Dear colleague,

Let us describe your transistor as a system with finitely many states $|n\rangle$, labelled by an integer charge $n$, coupled to a reservoir with a continuous spectrum:
\begin{equation}
H=H_0+\lambda V,\qquad H_0=\sum_n E_n|n\rangle\langle n|+H_R,\qquad V=\sum_{n\ne m}|n\rangle\langle m|\,B_{nm},
\end{equation}
where $B_{nm}^\dagger=B_{mn}$ acts on the reservoir. I use three premises.

(i) $B_{nm}$ lowers by $n-m$ a reservoir charge $N$ that commutes with $H_R$, so that $n+N$ is conserved.

(ii) The initial state is $\sum_n p_n(0)|n\rangle\langle n|\otimes\rho_R$, where $\rho_R$ commutes with $H_R$ and $N$.

(iii) Averages of products of the $B$ in $\rho_R$ are sums over pairings (Wick's theorem), and with $B(s)=e^{iH_Rs/\hbar}Be^{-iH_Rs/\hbar}$,
\begin{equation}\label{decay}
\frac{4\lambda^2}{\hbar^2}\sum_{n,m,n',m'}\bigl|\langle B_{nm}(s)B_{n'm'}\rangle\bigr|\le\frac{\Gamma}{\tau_c}\,e^{-|s|/\tau_c}.
\end{equation}
Here the correlation time $\tau_c$ is independent of $\lambda$, and the rate scale $\Gamma$ is proportional to $\lambda^2$. I write $\eta=\Gamma\tau_c$ and use the norm $\|p\|=\sum_n|p_n|$, with the induced norm for matrices.

\paragraph{Problem 1.} Find a closed equation for the populations $p_n=\mathrm{Tr}(|n\rangle\langle n|\rho)$.

\emph{Solution.} Define the projectors $P\rho=\sum_n p_n|n\rangle\langle n|\otimes\rho_R$ and $Q=1-P$. Write $\dot\rho=L\rho=-(i/\hbar)[H,\rho]$ and split $L=L_0+\lambda L_1$ as $H$ is split. Then $PL_0=L_0P=0$, and $PL_1P=0$ because $V$ has no diagonal elements in $n$. Hence
\begin{equation}
P\dot\rho=\lambda PL_1Q\rho,\qquad Q\dot\rho=QLQ\rho+\lambda L_1P\rho .
\end{equation}
Premise (ii) gives $Q\rho(0)=0$. Integrating the second equation and inserting it in the first yields
\begin{equation}\label{memory}
\dot p(t)=\int_0^t K(s)\,p(t-s)\,ds,\qquad K(s)=\lambda^2PL_1e^{QLQs}L_1P,
\end{equation}
with $K$ read as a matrix acting on the populations.

\paragraph{Problem 2.} Evaluate the second-order kernel $K^{(2)}$ and its integral $M=\int_0^\infty K^{(2)}(s)\,ds$.

\emph{Solution.} At this order $e^{QLQs}$ becomes $e^{L_0s}$. Apply the double commutator to $|m\rangle\langle m|\otimes\rho_R$. The two terms with one $V$ on each side feed the state $n\ne m$ and are complex conjugates, so
\begin{equation}
K^{(2)}_{nm}(s)=\frac{2\lambda^2}{\hbar^2}\,\mathrm{Re}\left[e^{i(E_m-E_n)s/\hbar}C_{nm}(s)\right],\qquad C_{nm}(s)=\langle B_{nm}^\dagger(s)B_{nm}\rangle .
\end{equation}
Since $C_{nm}(-s)=C_{nm}(s)^*$, twice the real part of the integral over positive $s$ equals the integral over all $s$. Insert reservoir eigenstates $|a\rangle$ with energies $\varepsilon_a$ and weights $w_a$, the sums standing for integrals over the continuum. The time integral produces $2\pi\hbar$ times a delta function, and $M_{nm}=W_{nm}$ with
\begin{equation}\label{golden}
W_{nm}=\frac{2\pi\lambda^2}{\hbar}\sum_{a,b}w_a\,|\langle b|B_{nm}|a\rangle|^2\,\delta(E_n+\varepsilon_b-E_m-\varepsilon_a).
\end{equation}
This is the golden-rule rate from $m$ to $n$. A commutator has zero trace, so each column of $M$ sums to zero: $M_{mm}=-\sum_{n\ne m}W_{nm}$.

\paragraph{Problem 3.} Bound all higher orders of $K$ for $\eta<1/4$.

\emph{Solution.} Expand $e^{QLQs}$ in $\lambda$; odd orders of $K$ vanish by Wick's theorem. The term $K^{(2k)}$ has $2k$ time-ordered vertices $L_1$, separated by $2k-1$ gaps, with a $Q$ in each gap. Charge conservation keeps the reduced density matrix diagonal, so a $P$ in a gap simply factorises the reservoir average. Therefore $Q=1-P$ retains those pairings in which at least one pair spans the gap.

Neither free evolution nor multiplication by $|n\rangle\langle m|$ increases the trace norm. Each pair has four placements on the left or right of the commutators, so by \eqref{decay} a pair of duration $s$ contributes a factor of at most $(\Gamma/\tau_c)e^{-s/\tau_c}$.

A gap spanned by $\ell$ pairs then integrates to $\tau_c/\ell$. If the next vertex closes a pair, there are $\ell$ choices, which cancel the factor $1/\ell$. Each sequence of openings and closings thus contributes at most $(\Gamma/\tau_c)^k\tau_c^{2k-1}$. The first vertex opens and the last closes, which leaves at most $2^{2k-2}$ sequences. Summing the geometric series over $k\ge2$, we obtain
\begin{equation}\label{higher}
\int_0^\infty\|K^{(2k)}\|\,ds\le\Gamma(4\eta)^{k-1},\qquad
\int_0^\infty\|K-K^{(2)}\|\,ds\le\frac{4\eta\Gamma}{1-4\eta}.
\end{equation}

\paragraph{Problem 4.} Take the van Hove limit, $\lambda\to0$ at fixed $\lambda^2t$, and bound the error at finite $\lambda$.

\emph{Solution.} By \eqref{memory}, the remainder $r=\dot p-Mp$ is
\begin{equation}
\begin{split}
r(t)={}&\int_0^tK^{(2)}(s)\,[p(t-s)-p(t)]\,ds-\int_t^\infty K^{(2)}(s)\,p(t)\,ds\\
&+\int_0^t[K(s)-K^{(2)}(s)]\,p(t-s)\,ds .
\end{split}
\end{equation}
We have $\|p\|=1$ and $\|K^{(2)}(s)\|\le(\Gamma/\tau_c)e^{-s/\tau_c}$. Equations \eqref{memory} and \eqref{higher} give $\|\dot p\|\le\Gamma/(1-4\eta)$, and so $\|p(t-s)-p(t)\|\le\Gamma s/(1-4\eta)$. The three terms of $r$ are therefore bounded by $\eta\Gamma/(1-4\eta)$, $\Gamma e^{-t/\tau_c}$ and $4\eta\Gamma/(1-4\eta)$.

Because $M$ has non-negative off-diagonal elements and zero column sums, $e^{Mt}$ is a stochastic matrix of norm one. From $p(t)-e^{Mt}p(0)=\int_0^te^{M(t-t')}r(t')\,dt'$ follows
\begin{equation}
\|p(t)-e^{Mt}p(0)\|\le\Gamma\tau_c\left(1+\frac{5\,\Gamma t}{1-4\Gamma\tau_c}\right).
\end{equation}
At fixed $\lambda^2t$ the product $\Gamma t$ is fixed, so the correction is at most of order $\Gamma\tau_c$ and vanishes with $\lambda^2$. Under premises (i) to (iii) the limiting populations obey the Pauli master equation,
\begin{equation}\label{pauli}
\frac{dp_n}{dt}=\sum_{m\ne n}\left(W_{nm}p_m-W_{mn}p_n\right).
\end{equation}

\paragraph{Problem 5.} Let $q$ be a stationary distribution of \eqref{pauli}, with all $p_n$ and $q_n$ positive. Show that the relative entropy $D=\sum_np_n\ln(p_n/q_n)$ never increases, and find $q$ for a thermal reservoir.

\emph{Solution.} Put $x_n=p_n/q_n$. Since $\sum_n\dot p_n=0$,
\begin{equation}
\dot D=\sum_n\dot p_n\ln x_n=-\sum_{n\ne m}W_{nm}q_m\,x_m\ln\frac{x_m}{x_n}.
\end{equation}
Stationarity implies $\sum_{n\ne m}W_{nm}q_m(x_n-x_m)=0$. Subtracting this sum gives
\begin{equation}\label{entropy}
\dot D=-\sum_{n\ne m}W_{nm}q_m\left[x_m\ln\frac{x_m}{x_n}-x_m+x_n\right]\le0,
\end{equation}
because $y\ln y-y+1\ge0$ for $y=x_m/x_n>0$.

For a reservoir with one temperature $T$ and one chemical potential, taken as the zero of energy, $w_a\propto e^{-\beta\varepsilon_a}$ with $\beta=1/k_BT$. Exchanging $a$ and $b$ in \eqref{golden} and using the delta function gives detailed balance,
\begin{equation}
W_{nm}e^{-\beta E_m}=W_{mn}e^{-\beta E_n}.
\end{equation}
Thus $q_n=p_n^{\rm eq}\propto e^{-\beta E_n}$ is stationary, and symmetrising \eqref{entropy} in $n$ and $m$ yields
\begin{equation}
\dot D=-\frac12\sum_{n\ne m}W_{nm}\,p_m^{\rm eq}\,(x_m-x_n)\ln\frac{x_m}{x_n}\le0 .
\end{equation}
The derivation of \eqref{entropy} used stationarity without detailed balance, so that inequality also holds when you apply a bias.

\paragraph{Problem 6.} Find the tunnelling rates of your single-electron transistor, modelling the island and the leads $j=L,R$ as normal metals with constant densities of states.

\emph{Solution.} Let $n$ count the excess electrons on the island, let $e>0$ be the elementary charge, and take
\begin{equation}
E_n=E_C(n-n_g)^2,\qquad E_C=\frac{e^2}{2C_\Sigma},
\end{equation}
with total capacitance $C_\Sigma$ and induced charge $en_g$. The reservoir consists of three Fermi seas at temperature $T$, with Fermi levels $\mu_j$ in the leads and zero on the island. I treat $n$ as a variable separate from the island's Fermi sea, and $N$ is the electron number of the leads.

The operator $B_{n+1,n}$ moves one electron from a lead to the island with amplitude $v_j$, through any of $g_j$ equal, independent channels, spin included. The densities of states per channel are $\nu_j$ in the lead and $\nu$ on the island. At fixed $g_j|v_j|^2$, cumulants beyond the second fall at least as $1/g_j$, so the limit of many channels gives Wick's theorem.

An electron at energy $\xi$ above $\mu_j$ arrives at the island energy $\xi-E$, where $E=E_{n+1}-E_n-\mu_j$. The Fermi function $f(\xi)=1/(e^{\beta\xi}+1)$ satisfies
\begin{equation}
f(\xi)[1-f(\xi-E)]=\frac{f(\xi-E)-f(\xi)}{e^{\beta E}-1},
\end{equation}
and the numerator integrates to $E$. With a model cutoff $e^{-E^2/\Lambda^2}$ multiplying $|v_j|^2$, equation \eqref{golden} gives the rate
\begin{equation}\label{rate}
\phi_j(E)=\frac{1}{e^2R_j}\,\frac{E}{e^{\beta E}-1}\,e^{-E^2/\Lambda^2},\qquad
\frac1{R_j}=\frac{2\pi e^2}{\hbar}\lambda^2g_j|v_j|^2\nu_j\nu ,
\end{equation}
which defines the tunnel resistance $R_j$. The reverse rate is $\phi_j(-E)$.

Up to a constant and a phase, each junction's correlation function is the Fourier transform of $\phi_j$, whose nearest poles lie at $E=\pm2\pi ik_BT$. Shifting the contour past these poles establishes \eqref{decay} with $\tau_c=\hbar/(2\pi k_BT)$. I take the van Hove limit first and $\Lambda\to\infty$ afterwards, which removes the last factor of $\phi_j$.

\paragraph{Problem 7.} Restrict the model to $n=0,1$ and set $\mu_L=-\mu_R=eU/2$. Find the relaxation, the sequential-tunnelling current and the conductance peak from \eqref{pauli}.

\emph{Solution.} With $\Delta=E_1-E_0=E_C(1-2n_g)$, electrons enter through junction $j$ at the rate $W_j^+=\phi_j(\Delta-\mu_j)$ and leave at the rate $W_j^-=\phi_j(\mu_j-\Delta)$. Put $W^\pm=W_L^\pm+W_R^\pm$ and $\gamma=W^++W^-$. Then $\dot p_1=W^+-\gamma p_1$, so
\begin{equation}
p_1(t)=q_1+[p_1(0)-q_1]\,e^{-\gamma t},\qquad q_1=1-q_0=\frac{W^+}{\gamma}.
\end{equation}
The stationary current, counted positive for electron flow from left to right, is
\begin{equation}
I=e\,(W_L^+q_0-W_L^-q_1)=e\,\frac{W_L^+W_R^--W_L^-W_R^+}{\gamma}.
\end{equation}
Since $\phi_j(-E)=e^{\beta E}\phi_j(E)$, the numerator equals $W_L^-W_R^+(e^{\beta eU}-1)$. At $U=0$, equation \eqref{rate} gives
\begin{equation}
W_L^-W_R^+=\frac{\Delta^2}{4e^4R_LR_R\sinh^2(\beta\Delta/2)},\qquad
\gamma=\frac{R_L+R_R}{e^2R_LR_R}\,\Delta\coth\frac{\beta\Delta}{2}.
\end{equation}
The linear conductance is therefore
\begin{equation}
G=\left.\frac{dI}{dU}\right|_{U=0}=\frac{1}{2(R_L+R_R)}\,\frac{\beta\Delta}{\sinh\beta\Delta}.
\end{equation}
Its full width at half maximum in $n_g$ is $z\,k_BT/E_C$, where $z$ = 2.177 solves $\sinh z=2z$.

For the numbers I assume the model parameters $C_\Sigma$ = 0.4 fF, $R_L$ = 1 M$\Omega$ and $R_R$ = 2 M$\Omega$, so the results are those of the limiting equation for this model. At $T$ = 0.2 K we have $E_C$ = 0.200 meV and $\tau_c$ = 6.08 ps. The conductance peak has a height of 167 nS and a width of 0.187 in $n_g$.

How does the peak change when you cool or warm the transistor? The figure shows the two-state conductance $G$ against $n_g$ at $T$ = 0.1, 0.2 and 0.4 K, with $C_\Sigma$, $R_L$ and $R_R$ held at these values. The maximum stays at the degeneracy point $n_g=1/2$ and keeps its height $1/[2(R_L+R_R)]$, while the width at half maximum grows in proportion to $T$.

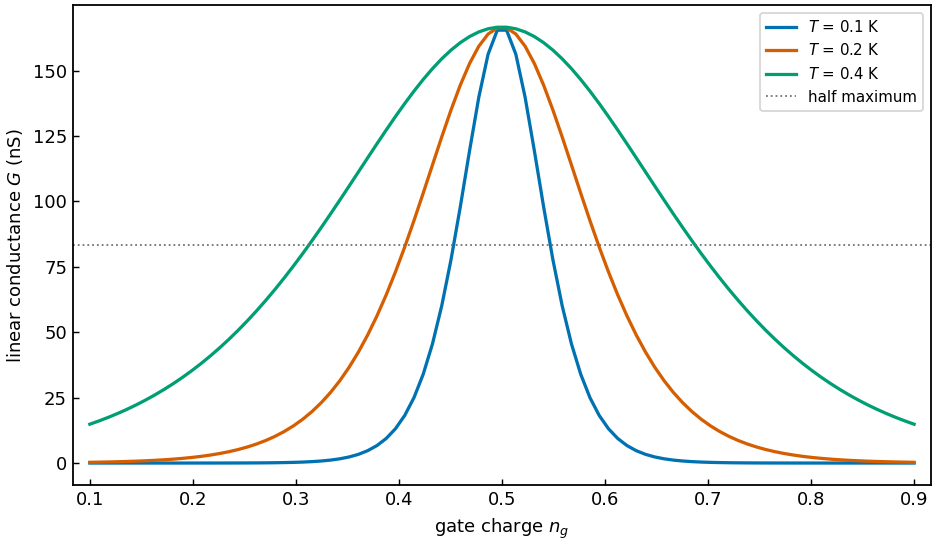

Now set $n_g$ = 0.45 and $U$ = 0.05 mV, so that $\Delta$ = 0.0200 meV. The left junction has $W_L^+$ = 0.124 ns$^{-1}$ and $W_L^-$ = 0.0928 ns$^{-1}$; the right one has $W_R^+$ = 0.0111 ns$^{-1}$ and $W_R^-$ = 0.152 ns$^{-1}$. If you prepare the island in $n=0$, it relaxes with the time constant $1/\gamma$ = 2.64 ns, and during the first such interval $D$ falls from $-\ln q_0$ = 0.440 to 0.0402. In the stationary state the island holds the extra electron with probability $q_1$ = 0.356 and carries the current $I$ = 7.49 pA.

Yours, a theorist